# The Makri–Miller tunnelling model and its one-dimensional limit

## Problem

A classical trajectory moves in a potential well. At the times $t_l$ it turns round in front of a barrier, and each of these hits is assigned the barrier integral $\theta_l$ defined below. The Makri–Miller model accumulates the sums

$$S(t)=\sum_{0<t_l\le t}e^{-\theta_l},\qquad P(t)=\sum_{0<t_l\le t}e^{-2\theta_l}. \tag{1}$$

**(a)** Show by two different methods that the level splitting $\Delta$ of a symmetric double well and the decay rate $k$ of a metastable well are

$$\Delta=2\hbar\,\frac{d\langle S\rangle}{dt},\qquad k=\frac{d\langle P\rangle}{dt}, \tag{2}$$

and that in one dimension, for a classical angular frequency $\omega$,

$$\Delta=\frac{\hbar\omega}{\pi}\,e^{-\theta},\qquad k=\frac{\omega}{2\pi}\,e^{-2\theta}. \tag{3}$$

**(b)** Show by each method that for the ground state of a deep well both expressions in (3) are low by the factor $\sqrt{\pi/e}$.

**(c)** Apply the result to the decay of a Josephson phase from a cubic well.

**(d)** State what each route assumes.

## Conventions and premises

The Hamiltonian is

$$H=\frac{p_x^2}{2m}+\frac{p_y^2}{2M}+V(x,y),$$

with a tunnelling coordinate $x$ and a second, bound coordinate $y$. At fixed $y$ and at energy $E$ of the $x$ motion there are turning points $a<b<c$. The well lies between $a$ and $b$, and the barrier between $b$ and $c$. With $p=\sqrt{2m|E-V|}$ in both regions, define

$$\Phi=\frac1\hbar\int_a^b p\,dx,\qquad \theta=\frac1\hbar\int_b^c p\,dx,\qquad T=2m\int_a^b\frac{dx}{p}=2\hbar\frac{d\Phi}{dE}. \tag{4}$$

Thus $\theta$ belongs to one crossing of the whole barrier, $T$ is the period, and $\omega=2\pi/T$. Both are taken at the energy $E_n$ of the level $n=0,1,2,\dots$, and $s=n+\tfrac12$. The integral $|\int p\,dx|/\hbar$ from a turning point to $x$ is called $\xi$ on the allowed side and $\eta$ on the forbidden side, with the turning point as subscript.

The splitting is the odd level minus the even level, $\Delta=E_--E_+$. The rate $k$ refers to probability: with the time factor $e^{-iEt/\hbar}$, a decaying state has $E=E_n-i\hbar k/2$. The letter $e$ is the base of the natural logarithm.

The premises are the following.

1. **Geometry.** Either $V(-x,y)=V(x,y)$, with a well on each side of $x=0$, or there is one well and whatever passes $c$ does not return.
2. **Semiclassical motion.** WKB waves hold away from the turning points. Around each turning point the potential is linear over the range in which they do not hold.
3. **Opaque barrier.** $e^{-\theta}\ll1$, and results are kept to leading order in this quantity.
4. **Slow second coordinate.** The coordinate $y$ is treated as constant during one $x$ oscillation and during a barrier crossing. Then $n$ is conserved, and $y$ moves in the potential $E_n(y)$ with a period $T_y$. Tunnelling is slower still: $\Delta T_y/\hbar\ll1$ and $kT_y\ll1$.
5. **Deep well, for part (b).** The well has a parabolic minimum of frequency $\omega_0$, and the barrier height $V_b$ satisfies $V_b/\hbar\omega_0\to\infty$ at fixed $n$ and fixed shape of the potential. The parabola replaces the linear approximation at $a$ and $b$.

### The ensemble average

The brackets in (2) denote an average over trajectories of level $n$ with a uniformly distributed phase of the $x$ oscillation and a stationary, normalised density $w(y)$. There is one hit per period, so the probability of a hit during $dt$ is $dt/T(y)$. Hence

$$\frac{d\langle S\rangle}{dt}=\int w(y)\,\frac{e^{-\theta(y)}}{T(y)}\,dy,\qquad \frac{d\langle P\rangle}{dt}=\int w(y)\,\frac{e^{-2\theta(y)}}{T(y)}\,dy. \tag{5}$$

Without $y$ the slopes are $e^{-\theta}/T$ and $e^{-2\theta}/T$. With $1/T=\omega/2\pi$, equation (2) then reduces to (3).

### The barrier integral beside a parabolic minimum

Put $\ell=\sqrt{\hbar/2m\omega_0}$ and $z=(x-x_{\min})/\ell$, and measure energy from the minimum. At $E=\hbar\omega_0 s$ the turning point $b$ lies at $z=2\sqrt s$, and beyond it $p=(\hbar/\ell)\sqrt{z^2/4-s}$. Integration gives

$$\eta_b=\frac z4\sqrt{z^2-4s}-s\,\operatorname{arcosh}\frac{z}{2\sqrt s}.$$

For $z\gg2\sqrt s$ this becomes

$$\eta_b\simeq\frac{z^2}{4}-s\ln z+\frac s2\ln\frac se,\qquad e^{2\eta_b}\simeq\Big(\frac se\Big)^{s}z^{-2s}e^{z^2/2}. \tag{6}$$

Premise 5 provides a range of $z$ in which (6) holds while the potential is still parabolic.

## Route 1: repeated scattering at the barrier

The method is to find the amplitudes for a single hit and to multiply them along the motion.

### Step 1. One hit

The asymptotic forms of the Airy functions Ai and Bi give, at any turning point,

$$\frac{2\cos(\xi-\pi/4)}{\sqrt p}\leftrightarrow\frac{e^{-\eta}}{\sqrt p},\qquad -\frac{\sin(\xi-\pi/4)}{\sqrt p}\leftrightarrow\frac{e^{\eta}}{\sqrt p}. \tag{7}$$

Take the outgoing wave $p^{-1/2}e^{i(\xi_c-\pi/4)}$ beyond $c$. By (7) it continues into the barrier as $p^{-1/2}(\tfrac12e^{-\eta_c}-ie^{\eta_c})$. Since $\eta_c=\theta-\eta_b$, this is

$$\psi=p^{-1/2}\left(-ie^{\theta}e^{-\eta_b}+\tfrac12e^{-\theta}e^{\eta_b}\right). \tag{8}$$

Apply (7) again at $b$ and write $\alpha=\xi_b-\pi/4$. In the well,

$$\sqrt p\,\psi=-2ie^{\theta}\cos\alpha-\tfrac12e^{-\theta}\sin\alpha=-i\left(e^{\theta}+\tfrac14e^{-\theta}\right)\left(e^{-i\alpha}+\cos\gamma\;e^{i\alpha}\right),$$

where the angle $\gamma$ is defined by

$$\tan\frac\gamma2=\tfrac12e^{-\theta},\qquad\text{so that}\qquad \sin\gamma=\frac{1}{e^{\theta}+\tfrac14e^{-\theta}},\qquad \gamma\simeq e^{-\theta}.$$

Because $\alpha$ decreases as $x$ increases, $e^{-i\alpha}$ is the incident wave and $e^{i\alpha}$ the reflected wave. Division by the incident amplitude gives the reflection amplitude $\cos\gamma$ and the transmission amplitude $i\sin\gamma$. Their squared moduli add to one, so current is conserved.

### Step 2. One round trip

The solution that decays to the left of $a$ is $2p^{-1/2}\cos(\xi_a-\pi/4)$ in the well. With $\xi_a=\Phi-\xi_b$ it reads

$$\psi=2p^{-1/2}\sin(\Phi-\alpha)\;\propto\;p^{-1/2}\left(e^{i\Phi}e^{-i\alpha}-e^{-i\Phi}e^{i\alpha}\right). \tag{9}$$

A wave that leaves the barrier therefore returns to it multiplied by $-e^{2i\Phi}$. The delay of this return is $\hbar\,d(2\Phi)/dE=T$. For an impenetrable barrier the factor must equal one in a stationary state, which gives the level condition $\Phi(E_n)=\pi s$.

### Step 3. Double well: amplitudes add

Collect the amplitudes incident on the barrier from the left and from the right into a two-component vector. By mirror symmetry both wells have the same $\Phi$ and the same scattering amplitudes. One hit followed by one round trip multiplies the vector by

$$U=-e^{2i\Phi}\begin{pmatrix}\cos\gamma&i\sin\gamma\\ i\sin\gamma&\cos\gamma\end{pmatrix}=-e^{2i\Phi}\,e^{i\gamma\sigma_x}, \tag{10}$$

where $\sigma_x$ is the Pauli matrix that exchanges the wells.

Now let $y$ follow its classical orbit, which by symmetry is the same for both wells. The angles $\gamma_l$ differ from hit to hit, but all the matrices (10) commute. Their product up to time $t$ is a common phase times

$$\exp\Big(i\sigma_x\sum_l\gamma_l\Big)\simeq e^{i\sigma_xS(t)}.$$

A system that starts on the left thus has the amplitude $i\sin S(t)$ on the right, apart from the common phase.

A doublet with its even member lower has the Hamiltonian $E_n-\tfrac12\Delta\,\sigma_x$. Its evolution operator is a common phase times $e^{i\sigma_x\Delta t/2\hbar}$. The two evolutions agree if $\Delta/2\hbar$ is the mean slope of $S(t)$.

By premise 4, the sum $S(t)$ is a Riemann sum for $\int dt\,e^{-\theta}/T$. Its mean slope is therefore the first integral in (5), with $w(y)\,dy$ the fraction of time that the orbit spends in $dy$. The departure of $S$ from a straight line is bounded by the amount accumulated in one period $T_y$, which is small by premise 4. Hence

$$\Delta=2\hbar\,\frac{d\langle S\rangle}{dt}.$$

In one dimension the stationary states follow directly from (10). The even and odd vectors have the eigenvalues $-e^{i(2\Phi\pm\gamma)}$, and these equal one when $2\Phi\pm\gamma=2\pi s$. Expanding with $2\,\delta\Phi=T\,\delta E/\hbar$ gives

$$E_\pm=E_n\mp\frac{\hbar\gamma}{T},\qquad \Delta=\frac{2\hbar\gamma}{T}\simeq\frac{\hbar\omega}{\pi}e^{-\theta}.$$

### Step 4. Metastable well: probabilities add

Here the transmitted wave does not come back. Each hit multiplies the probability in the well by $\cos^2\gamma_l$, and $\ln\cos^2\gamma_l\simeq-e^{-2\theta_l}$. The survival probability is

$$\prod_l\cos^2\gamma_l\simeq e^{-P(t)}.$$

The argument used for $S$ shows that $P$ grows with the mean slope given by the second integral in (5). Comparison with $e^{-kt}$ gives

$$k=\frac{d\langle P\rangle}{dt}.$$

In one dimension the condition that the wave reproduce itself is $-e^{2i\Phi}\cos\gamma=1$, or $2\Phi=2\pi s+i\ln\cos\gamma$. The energy shift is $\delta E=i(\hbar/T)\ln\cos\gamma$. Setting it equal to $-i\hbar k/2$ gives

$$k=-\frac2T\ln\cos\gamma\simeq\frac{\omega}{2\pi}e^{-2\theta}.$$

### Step 5. Low levels of a deep well

Write the wave under the barrier as

$$\psi\propto p^{-1/2}\left(e^{-\eta_b}+\rho\,e^{\eta_b}\right).$$

The far side fixes the ratio $\rho$. A state that is even or odd about the midpoint $\eta_b=\theta/2$ has $\rho=\pm e^{-\theta}$. The outgoing wave (8) has $\rho=\tfrac i2e^{-2\theta}$.

The well relates $\rho$ to the energy shift. Continuing (9) through $b$ with (7) gives $p^{-1/2}(\sin\Phi\,e^{-\eta_b}+2\cos\Phi\,e^{\eta_b})$, so that linear turning points imply

$$\rho=2\cot\Phi\simeq-\frac{T\,\delta E}{\hbar}. \tag{11}$$

Inserting the three values of $\rho$ reproduces (3).

Under premise 5, relation (11) has to be recalculated for the parabola. With $E=\hbar\omega_0(\nu+\tfrac12)$ the Schrödinger equation is Weber's equation,

$$\frac{d^2\psi}{dz^2}+\left(\nu+\tfrac12-\tfrac14z^2\right)\psi=0.$$

The solution that decays for $z\to-\infty$ is the parabolic cylinder function $D_\nu(-z)$. Its connection formula for large positive $z$ is

$$D_\nu(-z)\simeq\cos(\pi\nu)\,z^{\nu}e^{-z^2/4}+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,z^{-\nu-1}e^{z^2/4}.$$

Put $\nu=n+\delta$ with $\delta=\delta E/\hbar\omega_0$ small. Then $\cos\pi\nu\simeq(-1)^n$, and the pole of the gamma function gives $1/\Gamma(-\nu)\simeq-(-1)^n n!\,\delta$. The second term divided by the first is

$$\rho\,e^{2\eta_b}=-\sqrt{2\pi}\,n!\,\delta\;z^{-2s}e^{z^2/2}.$$

The dependence on $z$ cancels against (6). With $T=2\pi/\omega_0$ the result is

$$\rho=-\frac{T\,\delta E}{\hbar\,g_n},\qquad g_n=\frac{\sqrt{2\pi}}{n!}\Big(\frac se\Big)^{s}. \tag{12}$$

The values of $\rho$ set by the far side are unchanged. Comparison of (12) with (11) shows that every shift $\delta E$, real or imaginary, is multiplied by $g_n$:

$$\Delta=g_n\frac{\hbar\omega}{\pi}e^{-\theta},\qquad k=g_n\frac{\omega}{2\pi}e^{-2\theta}. \tag{13}$$

For the ground state $s=\tfrac12$, and $g_0=\sqrt{2\pi}/\sqrt{2e}=\sqrt{\pi/e}$.

## Route 2: flux of a normalised state through a surface

This method follows no trajectory and sums no reflections. It expresses $\Delta$ and $k$ through the tail of one normalised state.

### Step 1. The local state

At fixed $y$, let $u(x)$ be the state of level $n$ that is localised in the left well and normalised to one. Under the barrier it decays as

$$u=A\,p^{-1/2}e^{-\eta_b}, \tag{14}$$

with a real constant $A$ that is determined in Steps 4 and 6 of this route.

### Step 2. The splitting as a surface term

Let $\psi_+$ and $\psi_-$ be the real even and odd eigenfunctions. Multiply the Schrödinger equation of each by the other function and subtract:

$$\Delta\,\psi_+\psi_-=-\frac{\hbar^2}{2m}\frac{d}{dx}\left(\psi_+\psi_-'-\psi_-\psi_+'\right).$$

Integrate over $x<0$ and use $\psi_-(0)=0$. This gives Green's identity in the form

$$\Delta\int_{-\infty}^0\psi_+\psi_-\,dx=-\frac{\hbar^2}{2m}\,\psi_+(0)\,\psi_-'(0). \tag{15}$$

By premise 3, $\psi_\pm\simeq[u(x)\pm u(-x)]/\sqrt2$, and the integral equals $\tfrac12$ to leading order. Also $\psi_+(0)=\sqrt2\,u(0)$ and $\psi_-'(0)=\sqrt2\,u'(0)$. Equation (15) becomes Herring's formula,

$$\Delta=-\frac{2\hbar^2}{m}\,u(0)\,u'(0).$$

At the midpoint $p'=0$ and $\eta_b=\theta/2$. Then (14) gives $u'=-(p/\hbar)u$ and $u^2=A^2e^{-\theta}/p$, so that

$$\Delta=2\hbar\,\frac{A^2}{m}\,e^{-\theta}. \tag{16}$$

### Step 3. The rate as an outgoing current

For a state whose density decays as $e^{-kt}$, integrate the continuity equation from $-\infty$ to a point just beyond the exit. The result is $k\int|u|^2dx=J$, where $J=(\hbar/m)\operatorname{Im}(u^*u')$ is the current at that point. The integral is one to leading order, so $k=J$.

Near $c$ the potential is linear, with force $f=-V'(c)>0$. Put $\beta=(2mf/\hbar^2)^{1/3}$ and $\zeta=\beta(c-x)$. The outgoing solution is

$$u=N\left[\operatorname{Bi}(\zeta)+i\operatorname{Ai}(\zeta)\right].$$

The Wronskian $\operatorname{Ai}\operatorname{Bi}'-\operatorname{Bi}\operatorname{Ai}'=1/\pi$ and $d\zeta/dx=-\beta$ give its current,

$$J=\frac{\hbar\beta N^2}{\pi m}.$$

Inside the barrier, for $\zeta\gg1$, the function Bi dominates and $u\simeq N\pi^{-1/2}\zeta^{-1/4}\exp(\tfrac23\zeta^{3/2})$. There $p=\hbar\beta\sqrt\zeta$ and $\tfrac23\zeta^{3/2}=\theta-\eta_b$. Comparison with (14) yields $\hbar\beta N^2/\pi=A^2e^{-2\theta}$, and therefore

$$k=\frac{A^2}{m}\,e^{-2\theta}. \tag{17}$$

Both (16) and (17) are quadratic in the tail. The splitting takes the tail at the middle of the barrier and the rate takes it at the exit, which accounts for the exponents $\theta$ and $2\theta$.

### Step 4. Normalisation

At a linear turning point $b$, the decaying tail (14) belongs to the function Ai. It continues into the well as

$$u=A\,\frac{2\cos(\xi_b-\pi/4)}{\sqrt p}.$$

This agrees with the corresponding form built from $a$ when $\Phi=\pi s$. Under premise 2 the cosine oscillates rapidly compared with the variation of $p$, so its square is replaced by $\tfrac12$ in the norm:

$$1=A^2\int_a^b\frac{2}{p}\,dx=\frac{A^2T}{m},\qquad \frac{A^2}{m}=\frac1T=\frac{\omega}{2\pi}. \tag{18}$$

The frequency of hits thus appears as a normalisation constant. Substitution of (18) into (16) and (17) gives the one-dimensional results (3).

### Step 5. The second coordinate

By premise 4 the local state is the product $\chi(y)\,u(x;y)$, where $\chi$ is a normalised bound state in the potential $E_n(y)$. The tunnelling energies are small compared with the level spacing $2\pi\hbar/T_y$, so the same $\chi$ serves for both members of the doublet and for the decaying state.

Integrate Green's identity over the half plane $x<0$. The terms with $y$ derivatives integrate to zero, because $\chi$ vanishes at large $|y|$. What remains is the surface term of (15), integrated along the line $x=0$. In the same way, the total current is the integral of $J$ along a line of constant $x$ beyond the exit. With (16) to (18),

$$\Delta=2\hbar\int|\chi(y)|^2\,\frac{e^{-\theta(y)}}{T(y)}\,dy,\qquad k=\int|\chi(y)|^2\,\frac{e^{-2\theta(y)}}{T(y)}\,dy.$$

These are the integrals (5) with $w=|\chi|^2$, which proves (2). If $\chi$ is itself a WKB state, $|\chi|^2$ averaged over its oscillations is inversely proportional to the speed $|\dot y|$. It is then the fraction-of-time density of Route 1.

### Step 6. Low levels of a deep well

Equations (16) and (17) make no use of the turning points $a$ and $b$ being linear, so under premise 5 it suffices to recalculate $A$. The normalised oscillator state is a Hermite polynomial times a Gaussian. For large $z$ its highest power gives

$$u^2\simeq\frac{z^{2n}e^{-z^2/2}}{\sqrt{2\pi}\,\ell\,n!},$$

and in the same range $p\simeq\hbar z/2\ell$. From (14) and (6),

$$A^2=p\,u^2e^{2\eta_b}=\frac{\hbar}{2\ell^2}\,\frac{(s/e)^s}{\sqrt{2\pi}\,n!}.$$

Since $\hbar/2\ell^2=m\omega_0$,

$$\frac{A^2}{m}=\frac{\omega_0}{2\pi}\,\frac{\sqrt{2\pi}}{n!}\Big(\frac se\Big)^s=g_n\,\frac{\omega_0}{2\pi}.$$

This replaces (18) and leads again to (13), with the same $g_n$ as in (12). The factor multiplies $A^2$, so it enters the splitting and the rate to the same first power.

## Size of the correction

Both routes give $g_0=\sqrt{\pi/e}$ = 1.075 for the ground state. The next values are $g_1$ = 1.028 and $g_2$ = 1.017. Stirling's formula gives $g_n\to1$ for $n\to\infty$, where (13) goes over into (3).

As a check, take the model double well $V=V_b(x^2/d^2-1)^2$, for which $\omega_0^2=8V_b/md^2$. Diagonalise its Hamiltonian on a grid, and divide the lowest splitting by (3), evaluated at the energy where $\Phi=\pi/2$. For the assumed heights $V_b/\hbar\omega_0$ = 2 and 4 the quotients are 1.057 and 1.067. Both lie between one and $g_0$, and the deeper well is closer to $g_0$.

## Application: a Josephson phase in a cubic well

### The potential

Consider an undamped junction with critical current $I_c$ and capacitance $C$, biased by a current $jI_c$ with $j<1$. Let $e_0$ be the elementary charge. The Josephson relations give the supercurrent $I_c\sin\varphi$ and the voltage $\hbar\dot\varphi/2e_0$. Current balance is then the equation of motion of a particle with

$$m=C\Big(\frac{\hbar}{2e_0}\Big)^2,\qquad V=-E_J(\cos\varphi+j\varphi),\qquad E_J=\frac{\hbar I_c}{2e_0}.$$

For $1-j\ll1$, expand to third order in $\varphi-\pi/2$. Up to a constant,

$$V=E_J\left[(1-j)(\varphi-\pi/2)-\tfrac16(\varphi-\pi/2)^3\right],$$

and this cubic defines the model. Its minimum lies at $\varphi-\pi/2=-\sqrt{2(1-j)}$. With $x$ measured from the minimum,

$$V=\tfrac12m\omega_0^2x^2\Big(1-\frac{x}{x_0}\Big),\qquad m\omega_0^2=E_J\sqrt{2(1-j)},\qquad x_0=3\sqrt{2(1-j)}.$$

The barrier top is at $x=2x_0/3$, with height $V_b=\tfrac{2}{27}m\omega_0^2x_0^2$.

Introduce $q=x/x_0$, $\Lambda=m\omega_0x_0^2/\hbar$ and $\epsilon=2E/(\hbar\omega_0\Lambda)$. The turning points solve $q^2(1-q)=\epsilon$, and

$$\theta=\Lambda\int_{q_b}^{q_c}\sqrt{q^2(1-q)-\epsilon}\;dq. \tag{19}$$

### The deep-well limit

For $\Lambda\to\infty$ the level has $\epsilon\simeq2s/\Lambda$ and $\omega\simeq\omega_0$. Split (19) at a point $q_1$ with $\Lambda^{-1/2}\ll q_1\ll\Lambda^{-1/3}$. The first inequality makes $z$ large, and the second makes the cubic contribution $\Lambda q_1^3$ small.

The inner part is (6) with $z^2=2\Lambda q_1^2$. In the outer part, expand the root to first order in $\epsilon$:

$$\Lambda\int_{q_1}^1q\sqrt{1-q}\,dq-s\int_{q_1}^1\frac{dq}{q\sqrt{1-q}}\simeq\frac{4\Lambda}{15}-\frac{\Lambda q_1^2}{2}-s\ln\frac{4}{q_1}.$$

The point $q_1$ drops out of the sum, which is

$$\theta\simeq\frac{4\Lambda}{15}-\frac s2\ln\frac{32e\Lambda}{s}.$$

With $B=8\Lambda/15=36V_b/(5\hbar\omega_0)$ this reads $e^{-2\theta}\simeq(60eB/s)^se^{-B}$. Equation (13) then gives

$$k_n\simeq\frac{\omega_0}{\sqrt{2\pi}\,n!}\,(60B)^{n+1/2}\,e^{-B}.$$

For the ground state, the model rate (3) and the corrected rate (13) are

$$k_0^{\text{model}}\simeq\frac{\omega_0}{2\pi}\sqrt{120\,e\,B}\;e^{-B},\qquad k_0\simeq\frac{\omega_0}{2\pi}\sqrt{120\,\pi B}\;e^{-B}. \tag{20}$$

The correction replaces $e$ by $\pi$ under the root.

### Numbers for a model junction

Assume $I_c$ = 1.0 × 10⁻⁵ A, $C$ = 5.0 × 10⁻¹² F and $j$ = 0.985. The level follows from $\Phi=\pi/2$, and $T$ and $\theta$ from quadrature of (4) and (19).

| Quantity | Value for the model |
|---|---|
| $\omega_0$ | 3.24 × 10¹⁰ s⁻¹ |
| $V_b$ | 0.0712 meV |
| $V_b/\hbar\omega_0$ | 3.33 |
| $B$ | 24.0 |
| $E_0/\hbar\omega_0$ | 0.495 |
| $\omega/\omega_0$ | 0.978 |
| $\theta$ | 9.77 |
| Model rate (3) | 16.6 s⁻¹ |
| Corrected rate (13) | 17.8 s⁻¹ |
| Deep-well form $k_0$ of (20) | 18.7 s⁻¹ |

The last two entries differ because (20) takes $T$ and $\theta$ in the limit $\Lambda\to\infty$. Their ratio is 0.953 here, and 0.9985 for an assumed deeper well with $V_b/\hbar\omega_0$ = 100.

As the cubic well deepens, the corrected rate (13) approaches the deep-well form $k_0$ of (20) from below, while the model rate (3) levels off at only $\sqrt{e/\pi}$ = 0.930 times $k_0$. The figure shows both ground-state rates, divided by $k_0$, against $V_b/\hbar\omega_0$, the only parameter on which these ratios depend. The vertical line marks the model junction, with $V_b/\hbar\omega_0$ = 3.33.

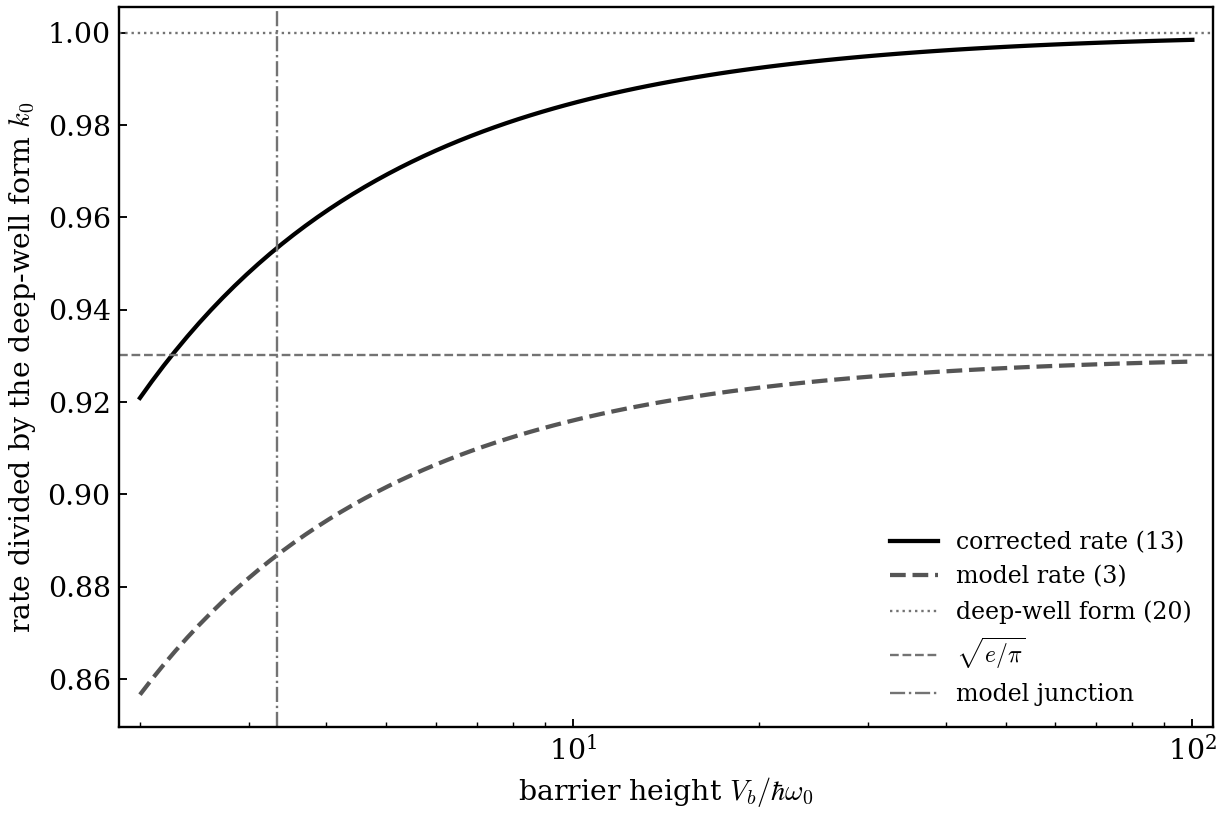

To include a slow coordinate, assume that it leaves $T$ fixed and modulates the barrier integral as $\theta=\bar\theta-\lambda\cos\Omega t$, with $\Omega=2\pi/T_y$. The average (5) becomes

$$k=\frac{e^{-2\bar\theta}}{T}\,\frac1{2\pi}\int_0^{2\pi}e^{2\lambda\cos\tau}\,d\tau=\frac{e^{-2\bar\theta}}{T}\,I_0(2\lambda),$$

where $I_0$ is the modified Bessel function. For an assumed $\lambda$ = 0.5, the rate is 1.27 times the rate at the mean barrier integral.

## What each route assumes

**Both routes** use premises 1 to 4 for (2) and (3), and premise 5 for $g_n$. In both, the tunnelling path is the straight segment along $x$ at fixed $y$, as premise 4 requires, and the dynamics is that of $H$, without damping. The factor $\sqrt{\pi/e}$ is the limit for a deep parabolic well, with $\theta$ taken at the energy of the ground level.

**Route 1** assumes in addition:

- The growing and the decaying wave are both carried through the barrier by (7). No wave function is normalised, and $1/T$ enters as the frequency of hits.
- The coordinate $y$ follows a classical orbit that tunnelling does not disturb, so $w$ is a fraction of time.
- For the splitting, the round-trip phases of the two wells are equal. If their values of $\Phi$ differed by a constant $\Phi_d$, then to first order in $e^{-\theta}$ the amplitude transferred in $L$ equal hits would have the modulus $e^{-\theta}|\sin L\Phi_d/\sin\Phi_d|$. For $\sin\Phi_d\ne0$ this is bounded and does not grow in proportion to time.
- For the rate, no transmitted wave returns, so survival probabilities multiply.
- For low levels, the connection formula of Weber's equation is used to first order in the energy shift.

**Route 2** assumes in addition:

- The doublet consists of the even and odd combinations of one local state, whose norm lies in its well. Green's identity (15) and the continuity equation themselves follow from the Schrödinger equation without approximation.
- The local state has the single decaying tail (14) at the midpoint, and joins an outgoing Airy solution at the exit. Here $1/T$ enters through the norm.
- The product form $\chi(y)\,u(x;y)$ holds out to the line on which the flux is taken. The coordinate $y$ is treated quantum mechanically, with $w=|\chi|^2$.
- For low levels, the local state is the normalised oscillator state over a range that overlaps the WKB tail.